# Gas economy of cycle purging against well-mixed flow purging

A vessel at pressure $P_H$ can be cleared of a gaseous impurity in two ways. In a **flow purge**, purge gas streams through the vessel at constant pressure. In a **cycle purge**, the vessel is pumped down to a lower pressure $P_L$ and refilled to $P_H$ with purge gas, and this pair of steps is repeated.

We derive the gas consumption of both methods from one mole balance. With the pressure ratio $r=P_L/P_H$, the result is that, for the same dilution, the cycles consume

$$f(r)=\frac{1-r}{\ln(1/r)}$$

times the gas of a well-mixed flow purge at $P_H$. We then prove that this factor is below one, find how it falls with the base pressure, and apply it to the helium purge of a model epitaxy reactor.

## 1. Premises and conventions

The derivation rests on five premises, which set its range of validity.

1. **Ideal, isothermal gas.** The vessel is rigid, with volume $V$. It holds an ideal gas mixture whose temperature $T$ is uniform and constant, during pump-down and refill as well.
2. **Perfect mixing.** At each instant the impurity has one mole fraction $x$ throughout the vessel. The gas that leaves, whether through an exhaust or through a pump, has this same mole fraction.
3. **No other sources or sinks.** Gas enters through the purge inlet and leaves through the outlet. There is no leak, no backflow from the outlet, no adsorption or desorption at the walls, and no chemical reaction.
4. **Constant supply.** The purge gas carries the impurity at a constant mole fraction $x_s$. This is smaller than the initial mole fraction $x_0$ in the vessel, and it may be zero.
5. **Common end states.** Each procedure starts at pressure $P_H$ with mole fraction $x_0$, and ends at pressure $P_H$. Every mole admitted through the inlet counts as consumed.

All pressures are absolute. The *base pressure* $P_L$ is the pressure at which a pump-down is stopped. We take $0<P_L<P_H$, so that $0<r<1$.

Amounts of gas are counted in moles. By premise 1 the amount $n$ in the vessel, called its inventory, is proportional to the pressure $P$:

$$n=\frac{PV}{RT},\qquad n_H=\frac{P_HV}{RT},\qquad n_L=\frac{P_LV}{RT}=r\,n_H. \tag{1}$$

Here $R$ is the molar gas constant. We call the amount $n_H$ one *vessel fill*.

The molar flow rates through the inlet and the outlet are $F_{\rm in}$ and $F_{\rm out}$. Both are non-negative and may depend on the time $t$. The gas consumed is $G$, with $dG=F_{\rm in}\,dt$.

The progress of a purge is measured by the part of the initial excess over the supply level that remains:

$$D=\frac{x-x_s}{x_0-x_s},\qquad \Lambda=\ln\frac1D. \tag{2}$$

We call $D$ the *dilution* and $\Lambda$ the *number of e-folds*. A purge starts at $D=1$ and $\Lambda=0$, and a smaller $D$ means a cleaner vessel. For a pure supply, $D$ reduces to $x/x_0$. Two procedures reach the same dilution when they end with the same $D$, and hence with the same $x$.

## 2. One balance for any purge schedule

By premise 3 the inventory changes by the difference between inflow and outflow:

$$\frac{dn}{dt}=F_{\rm in}-F_{\rm out}. \tag{3}$$

The amount of impurity in the vessel is $nx$. The inlet brings impurity at the rate $x_sF_{\rm in}$ (premise 4), and the outlet removes it at the rate $xF_{\rm out}$ (premise 2). Therefore

$$\frac{d(nx)}{dt}=x_sF_{\rm in}-xF_{\rm out}. \tag{4}$$

Expand the left side with the product rule and insert Eq. (3):

$$n\frac{dx}{dt}+x\,(F_{\rm in}-F_{\rm out})=x_sF_{\rm in}-xF_{\rm out}.$$

The term $-xF_{\rm out}$ stands on both sides and cancels, which leaves

$$n\frac{dx}{dt}=-(x-x_s)\,F_{\rm in}. \tag{5}$$

The cancellation expresses premise 2: withdrawing gas of the vessel's own composition does not change that composition.

Since $x_s$ is constant, dividing Eq. (5) by $n(x_0-x_s)$ gives a linear equation for the dilution,

$$\frac{dD}{dt}=-\frac{F_{\rm in}}{n}\,D.$$

With $D=1$ at $t=0$, its solution is

$$D(t)=\exp\left(-\int_0^t\frac{F_{\rm in}}{n}\,dt'\right).$$

Taking the logarithm and writing $dG$ for $F_{\rm in}\,dt'$, we obtain

$$\Lambda=\int\frac{dG}{n}. \tag{6}$$

Equation (6) holds for any schedule of inflow and outflow in which the inventory stays positive. It says that a small amount $dG$ of purge gas gains $dG/n$ e-folds, where $n$ is the inventory at the moment of admission. Put the other way round, **the gas cost of one e-fold is the current inventory**. The outflow affects this cost through $n$: pumping lowers the inventory, so that the gas admitted afterwards gains more e-folds per mole.

## 3. The flow purge

In the flow purge the outlet passes as much gas as the inlet admits, $F_{\rm out}=F_{\rm in}$. By Eq. (3) the inventory stays at $n_H$, and it can be taken out of the integral in Eq. (6). With $G_f$ for the gas consumed,

$$\Lambda=\frac{G_f}{n_H},\qquad D=e^{-G_f/n_H}.$$

The gas needed to reach a dilution $D$ is therefore

$$G_f=n_H\Lambda=n_H\ln\frac1D. \tag{7}$$

Each e-fold costs one vessel fill, and each factor of ten in dilution costs $\ln 10$, or 2.30, fills. The flow rate does not appear in Eq. (7). A higher flow reaches the same dilution sooner and consumes the same amount of gas.

## 4. The cycle purge

A cycle consists of a pump-down with the inlet closed, followed by a refill with the outlet closed.

### Pump-down

With $F_{\rm in}=0$, Eq. (5) gives $dx/dt=0$. The inventory drops from $n_H$ to $n_L$ while the mole fraction keeps its value. The amount of impurity, $nx$, thus drops by the factor $r$. No purge gas is consumed in this step.

### Refill

With $F_{\rm out}=0$, Eq. (3) gives $dG=dn$: each mole admitted stays in the vessel. The gas consumed in one refill is

$$G_1=n_H-n_L=n_H(1-r). \tag{8}$$

The number of e-folds gained follows from Eq. (6):

$$\Lambda_1=\int_{n_L}^{n_H}\frac{dn}{n}=\ln\frac{n_H}{n_L}=\ln\frac1r. \tag{9}$$

One cycle therefore multiplies $D$ by $e^{-\Lambda_1}=r$.

A direct count of the impurity confirms this. Let $x_k$ be the mole fraction after $k$ cycles. The next pump-down leaves $r\,n_Hx_k$ moles of impurity, and the refill adds $(1-r)\,n_Hx_s$ moles. Dividing their sum by the final inventory $n_H$ gives

$$x_{k+1}=r\,x_k+(1-r)\,x_s,$$

and subtracting $x_s$ from both sides gives

$$x_{k+1}-x_s=r\,(x_k-x_s). \tag{10}$$

### Repeated cycles

Each cycle ends at $P_H$, where the next one begins, so Eqs. (8) to (10) apply to every cycle in turn. The dilution factors multiply, while the e-folds and the amounts of gas add. After $N$ cycles,

$$D=r^N,\qquad \Lambda=N\ln\frac1r,\qquad G_c=N\,n_H(1-r), \tag{11}$$

where $G_c$ is the gas consumed by the cycle purge.

## 5. The two methods at the same dilution

Let the flow purge run until it reaches the dilution $D=r^N$ of the $N$ cycles. By Eq. (7) it consumes

$$G_f=n_H\ln\frac{1}{r^N}=N\,n_H\ln\frac1r.$$

Divide $G_c$ from Eq. (11) by this amount. Both $N$ and $n_H$ cancel, and we arrive at the result:

$$\boxed{\;\frac{G_c}{G_f}=f(r)=\frac{1-r}{\ln(1/r)}\;} \tag{12}$$

The factor is fixed by the pressure ratio. It does not depend on the volume, the temperature, the number of cycles, the initial contamination, the purity of the supply or the species of the purge gas.

Substituting $r=P_L/P_H$ puts it in a second form:

$$f=\frac{P_{\rm lm}}{P_H},\qquad P_{\rm lm}=\frac{P_H-P_L}{\ln(P_H/P_L)}. \tag{13}$$

The pressure $P_{\rm lm}$ is the logarithmic mean of $P_H$ and $P_L$. The cycles spend $G_c/\Lambda=P_{\rm lm}V/(RT)$ moles per e-fold, which by Eq. (6) is the cost of an e-fold in a flow purge held at $P_{\rm lm}$.

## 6. Properties of the factor

### It lies below one

The derivative of $r^s$ with respect to $s$ is $r^s\ln r$. Hence

$$\int_0^1 r^s\,ds=\frac{r-1}{\ln r}=f(r). \tag{14}$$

This integral describes the refill. When a fraction $s$ of the cycle's e-folds is still to be gained, $\ln(n_H/n)=s\ln(1/r)$, so the inventory is $n=n_Hr^s$. Equation (14) is thus the cost per e-fold, in vessel fills, averaged over the e-folds of one refill.

For $0<r<1$ and $0<s<1$, the integrand lies strictly between $r$ and $1$. The interval of integration has unit length, so

$$r<f(r)<1. \tag{15}$$

At the same dilution, the cycles use less gas than the flow purge at $P_H$ for every pressure ratio between zero and one. The reason is that the refill admits its gas at pressures below $P_H$, where an e-fold costs less than one fill.

### It falls as the base pressure is lowered

Differentiating Eq. (14) under the integral sign gives

$$\frac{df}{dr}=\int_0^1 s\,r^{s-1}\,ds>0,$$

because the integrand is positive. At fixed $P_H$, each reduction of $P_L$ therefore reduces $f$.

### Shallow cycles approach the flow purge

Put $r=1-\varepsilon$ with small $\varepsilon>0$. The series of the logarithm is $\ln(1/r)=\varepsilon+\varepsilon^2/2+\varepsilon^3/3+\dots$, so

$$f=\frac{1}{1+\varepsilon/2+\varepsilon^2/3+\dots}=1-\frac{\varepsilon}{2}-\frac{\varepsilon^2}{12}-\dots \tag{16}$$

As $\varepsilon\to0$ the factor tends to one. To first order, the fraction of gas saved is half the fractional pressure swing.

### Deep cycles gain logarithmically

Equation (12) can be written as $f\ln(1/r)=1-r$, and the right side tends to one as $r\to0$. Thus

$$f\sim\frac{1}{\ln(P_H/P_L)}\qquad(r\to0). \tag{17}$$

The true factor is smaller than this asymptotic form by the fraction $r$. The logarithm has its origin in Eqs. (8) and (9). However deep the pump-down, the refill costs close to one vessel fill once $r$ is small, while the e-folds that it gains grow as the logarithm of $P_H/P_L$.

To see how slow the gain is, double the number of decades of the pump-down, which replaces $r$ by $r^2$. Using $1-r^2=(1-r)(1+r)$ and $\ln(1/r^2)=2\ln(1/r)$, we find

$$f(r^2)=\frac{1+r}{2}\,f(r). \tag{18}$$

The multiplier $(1+r)/2$ exceeds $1/2$. To halve the gas spent per e-fold, one must more than double the number of decades through which the vessel is pumped.

## 7. Meeting a prescribed target

Equation (12) compares the methods at a dilution $r^N$ that a whole number of cycles produces. Now prescribe a target mole fraction $x_*$, with $x_s<x_*<x_0$, and let $D_*$ and $\Lambda_*$ be the corresponding values from Eq. (2). The flow purge can stop at the target, having consumed $n_H\Lambda_*$.

### Full cycles

If each cycle goes down to $P_L$, the target is met when $N\ln(1/r)\ge\Lambda_*$. The least number of cycles is

$$N=\left\lceil\frac{\Lambda_*}{\ln(1/r)}\right\rceil, \tag{19}$$

where the brackets denote rounding up to a whole number. The ratio of the gas used by these cycles to that of the flow purge stopped at the target is

$$g=\frac{N(1-r)}{\Lambda_*}.$$

Rounding up adds less than one to the quotient in Eq. (19). Multiplying the bounds on $N$ by $(1-r)/\Lambda_*$ gives

$$f(r)\le g<f(r)+\frac{1-r}{\Lambda_*}. \tag{20}$$

Any excess of $g$ over $f$ pays for dilution beyond the target, and it can make $g$ larger than one. If $\Lambda_*<1-r$, then $\Lambda_*<\ln(1/r)$ by Eq. (15), so $N=1$ and $g=(1-r)/\Lambda_*>1$. The condition of equal dilution is therefore a necessary part of the statement that cycles save gas.

### Cycles of unequal depth

The overshoot can be removed by giving the cycles different ratios $r_i$ whose product is $D_*$. By Eqs. (8) and (9), cycle $i$ consumes $n_H(1-r_i)$ and gains $\ln(1/r_i)$ e-folds. Since $1-r_i=f(r_i)\ln(1/r_i)$,

$$\frac{G_c}{G_f}=\frac{\sum_i(1-r_i)}{\Lambda_*}=\sum_i w_i\,f(r_i),\qquad w_i=\frac{\ln(1/r_i)}{\Lambda_*}. \tag{21}$$

The weights $w_i$ are positive and add up to one. The gas ratio is a weighted mean of factors that are each below one, so it is below one as well.

To find the cheapest such schedule, let $r$ be the lowest ratio allowed. Take two cycles whose ratios $r_1$ and $r_2$ both lie strictly between $r$ and $1$. Vary them with their product $p=r_1r_2$ held fixed, which leaves the dilution unchanged. Together they consume

$$n_H\left(2-r_1-\frac{p}{r_1}\right).$$

The second derivative of this amount with respect to $r_1$ is $-2n_Hp/r_1^3$, which is negative. The amount is therefore least at an end of the allowed interval, where one of the two ratios equals $r$ or $1$. A ratio of $1$ means that the cycle is left out.

Repeating this move lowers the consumption each time, until at most one cycle of intermediate depth remains. The cheapest schedule thus consists of $N-1$ full cycles, with $N$ from Eq. (19), and one *trimmed* cycle of ratio $r'$:

$$r'=\frac{D_*}{r^{N-1}},\qquad G_{\rm trim}=n_H\left[(N-1)(1-r)+(1-r')\right]. \tag{22}$$

Equation (19) implies $r^N\le D_*<r^{N-1}$, so that $r\le r'<1$, as required.

Once $r\le D_*$, a single cycle with $r'=D_*$ meets the target and consumes $n_H(1-D_*)$. For a fixed target, lowering the available base pressure below $D_*P_H$ brings no further saving.

## 8. The role of the flow-purge pressure

Equation (12) refers to a flow purge at $P_H$. Consider instead a procedure that pumps down once, runs a flow purge at $P_L$, and then refills to $P_H$. For a total of $\Lambda\ge\ln(1/r)$ e-folds, the refill supplies $\ln(1/r)$ of them at the cost $n_H(1-r)$. By Eq. (6) each of the others costs $n_L=r\,n_H$. The consumption is

$$G_{\rm low}=n_H\left[(1-r)+r\left(\Lambda-\ln\frac1r\right)\right]. \tag{23}$$

Set $\Lambda=N\ln(1/r)$ and subtract this from the consumption of $N$ cycles:

$$G_c-G_{\rm low}=n_H(N-1)\left[(1-r)-r\ln\frac1r\right]=n_H(N-1)\,(f-r)\ln\frac1r.$$

By Eq. (15) the difference is positive for $N\ge2$. The three procedures then rank as $G_{\rm low}<G_c<G_f$, in the order of the pressures at which they admit their gas.

## 9. Duration of the purge

Three further premises fix the durations. The pump has a constant volumetric speed $S$ at the vessel between $P_H$ and $P_L$. The inlet delivers the same constant molar flow $F$ during refills and during the flow purge at $P_H$. Switching the valves takes no time. Define the time constants

$$\tau_p=\frac{V}{S},\qquad \tau_f=\frac{n_H}{F}.$$

During a pump-down, $F_{\rm out}=SP/(RT)=n/\tau_p$. Equation (3) then gives $n=n_He^{-t/\tau_p}$, so reaching $n_L$ takes the time $\tau_p\ln(1/r)$. By Eq. (8) the refill takes $\tau_f(1-r)$. Adding these times over $N$ cycles and using $\Lambda=N\ln(1/r)$, we get

$$t_c=N\left[\tau_p\ln\frac1r+\tau_f(1-r)\right]=\Lambda\,(\tau_p+f\,\tau_f). \tag{24}$$

The flow purge to the same dilution takes $t_f=G_f/F=\Lambda\tau_f$. Hence

$$\frac{t_c}{t_f}=f+\frac{\tau_p}{\tau_f}. \tag{25}$$

The cycles save time as well as gas when $\tau_p/\tau_f<1-f$.

## 10. Illustration: helium purge of an epitaxy reactor

A model epitaxy reactor has been opened, and its oxygen is to be diluted with helium before hydrogen is admitted. The model obeys the premises of Sections 1 and 9, and the results below are those of the model.

We assume a volume of 0.05 m³, an initial oxygen mole fraction of 0.2, and an oxygen mole fraction of 1 × 10⁻⁷ in the helium supply. We also assume a pumping speed of 0.005 m³/s and a helium flow of 0.02 mol/s. The conditions of the exercise are a temperature of 300 K, an upper pressure of 100 kPa, a base pressure of 1 kPa, and a target oxygen mole fraction of 1 × 10⁻⁶. Standard litres refer to 273.15 K and 101.325 kPa.

**Inventory and target.** By Eq. (1), one vessel fill is 2.00 mol, or 44.9 standard litres. By Eq. (2), the target corresponds to a dilution $D_*$ of 4.50 × 10⁻⁶, which is 12.31 e-folds.

**Number of cycles.** The pressure ratio is $r$ = 0.01, so each cycle gains 4.61 e-folds. The quotient in Eq. (19) is 2.67, which rounds up to 3 cycles. Equations (10) and (11) give their course:

| Cycles completed | Oxygen mole fraction | Helium consumed (mol) |
|---|---|---|
| 1 | 0.00200 | 1.98 |
| 2 | 2.01 × 10⁻⁵ | 3.97 |
| 3 | 3.00 × 10⁻⁷ | 5.95 |

The oxygen fraction is above the target after the second cycle and below it after the third.

**Comparison at the same dilution.** The three cycles gain 13.82 e-folds and consume 5.95 mol of helium, or 133 standard litres. By Eq. (7), a flow purge at 100 kPa needs 27.7 mol, or 621 standard litres, to gain as many. The ratio of the two amounts is 0.215, which is the value of $f(r)$ in Eq. (12). The procedure of Section 8, with its flow purge at the base pressure, would reach this dilution with 2.17 mol.

**Comparison at the target.** A flow purge at 100 kPa that stops at the target consumes 24.7 mol. Against this amount the three full cycles have the ratio $g$ = 0.241, which lies between the bounds 0.215 and 0.295 of Eq. (20). Stopping the third pump-down at 4.50 kPa, as Eq. (22) prescribes, meets the target with 5.88 mol.

**Duration.** The time constant $\tau_p$ is 10 s, and $\tau_f$ is 100 s. The three full cycles take 436 s, while the flow purge to the same dilution takes 1385 s. Their ratio is 0.315, in agreement with Eq. (25).

**Choice of base pressure.** The next table keeps the target and the upper pressure fixed and varies $P_L$. It uses Eq. (12) for the factor, Eq. (19) for the number of cycles, and Eqs. (11) and (22) for the helium.

| $P_L$ (kPa) | $f(r)$ | Cycles $N$ | Helium, full cycles (mol) | Helium, last cycle trimmed (mol) |
|---|---|---|---|---|
| 50 | 0.721 | 18 | 18.04 | 17.86 |
| 10 | 0.391 | 6 | 10.82 | 10.12 |
| 1 | 0.215 | 3 | 5.953 | 5.883 |
| 0.1 | 0.145 | 2 | 4.005 | 3.998 |
| 0.01 | 0.109 | 2 | 4.009 | 3.919 |

From the third row to the fifth, the base pressure falls by two decades and $r$ is squared. The factor $f$ is multiplied by 0.505, as Eq. (18) requires. The last two rows need the same number of cycles, so with full cycles the lower base pressure consumes slightly more helium and overshoots the target further.

With the last cycle trimmed, the helium consumed levels off at about one vessel fill, 2.00 mol, once the base pressure is below $D_*P_H$ = 4.50 × 10⁻⁴ kPa and a single cycle suffices. The plot shows this consumption, from Eq. (22), against $P_L$ for $P_H$ = 100 kPa and the target mole fraction 1 × 10⁻⁶. It stays below the 24.7 mol of the flow purge and never falls under $f(r)\,n_H\Lambda_*$, which it equals where a whole number of full cycles just meets the target.

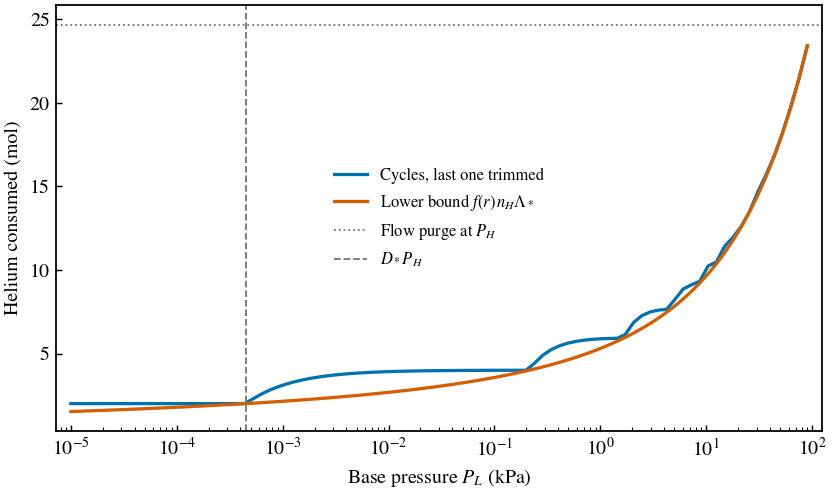

With the last cycle trimmed, changing from the flow purge at 100 kPa to cycles with a base pressure of 1 kPa saves 18.8 mol of helium per purge of the model reactor. Lowering the base pressure by two more decades saves a further 1.96 mol.